Effective stressed length at a gate edge: a one-mode model

Premises

A strip of AlGaN barrier, uniform along the gate width, occupies 0 ≤ x ≤ L, with x measured from the drain-side gate edge. The gate and its short field plate are represented by one decaying mode of the field magnitude, constant in time:

E(x) = E₀ exp(−x/λ).

Elements of the strip fail independently, and the first failure ends its life. By time t an element dx has accumulated the Weibull hazard (dx/ℓ)[t/η(E)]^β, where ℓ is a reference length. The scale time is η(E) = η₀ exp(−γE), taken to hold down to zero field. The slope β and the acceleration parameter γ are positive and uniform.

Weakest link

Survival probabilities multiply, so hazards add. The strip survives with probability exp(−H), where

H = (L_eff/ℓ)[t/η(E₀)]^β,

L_eff = ∫₀^L exp[−a(1 − exp(−x/λ))] dx,  a = βγE₀.  (1)

The strip therefore has the same failure distribution as a length L_eff stressed uniformly at E₀. Its Weibull slope is β, and its scale time, defined by H = 1, is

η_s = η(E₀)(ℓ/L_eff)^(1/β).  (2)

Closed form

Put r = L/λ and v = 1 − exp(−x/λ), so that dx = λ dv/(1 − v). Then

L_eff = λ ∫ exp(−av) dv/(1 − v),  (3)

with v running from 0 to 1 − exp(−r). The exponential integral Ei has derivative exp(z)/z. Substituting z = a(1 − v) gives

L_eff = λ exp(−a)[Ei(a) − Ei(a exp(−r))].  (4)

Steep limit

In (3) expand 1/(1 − v) = 1 + v + v² + …. By Watson's lemma, for a → ∞ at fixed finite r, the term vⁿ contributes λ n!/aⁿ⁺¹. Hence

L_eff = (λ/a)[1 + 1/a + 2/a² + O(1/a³)],

L_eff ≈ λ/(βγE₀).  (5)

The integrand of (1) lies between exp(−a) and 1, so L exp(−a) ≤ L_eff ≤ L. At fixed a, (5) therefore overestimates L_eff for L < λ/a and underestimates it for L > λ exp(a)/a. On an infinite strip L_eff diverges, because the zero-field hazard is not zero.

Numbers

Assume a model barrier with β = 2, γ = 20 nm/V, λ = 100 nm and L = 1000 nm, stressed at four peak fields.

E₀ (V/nm) | a | L_eff from (4) (nm) | λ/a (nm) | ratio
0.1 | 4 | 50.7 | 25 | 2.03
0.2 | 8 | 15.0 | 12.5 | 1.20
0.3 | 12 | 9.20 | 8.33 | 1.10
0.4 | 16 | 6.70 | 6.25 | 1.07

The ratio falls towards 1 down the table. At 0.3 V/nm the strip length lies between the two limits, 8.33 nm and 1.36 mm. By (2), the model's scale time there is 10.4 times that of the whole strip held at E₀. Using (5) in place of (4) overestimates it by 5.0 percent.

The closed form (4) is compared with the steep limit λ/a as the peak field E₀ varies, at fixed β = 2, γ = 20 nm/V, λ = 100 nm and L = 1000 nm. At the weakest fields L_eff levels off towards the strip length, while λ/a grows without bound and overestimates it. At higher fields the curves cross and λ/a falls short, by a factor of 2.03 at 0.1 V/nm, before the two merge for large a.

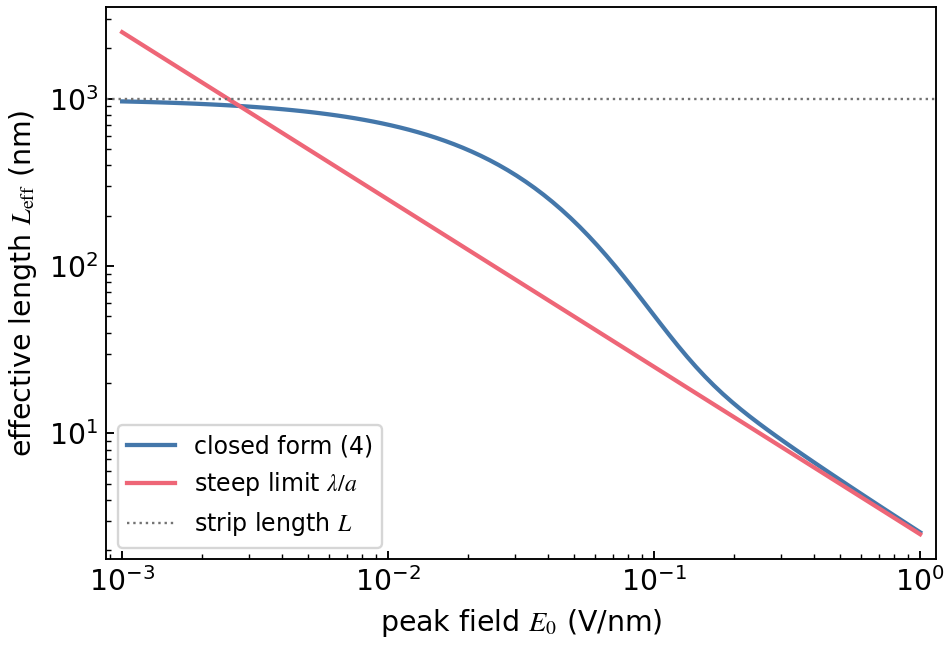

General statement

Take any smooth profile on a finite strip with its single greatest value E₀ at x = 0 and with E′(0) < 0. Adding hazards gives L_eff = ∫₀^L exp[−βγ(E₀ − E(x))] dx. Laplace's method for an endpoint maximum yields, as βγ → ∞,

L_eff ≈ 1/(βγ|E′(0)|).

The one-mode model has |E′(0)| = E₀/λ and reproduces this as (5). To leading order, the effective length is the distance over which the field drops by 1/(βγ), and the hazard per unit length by a factor e.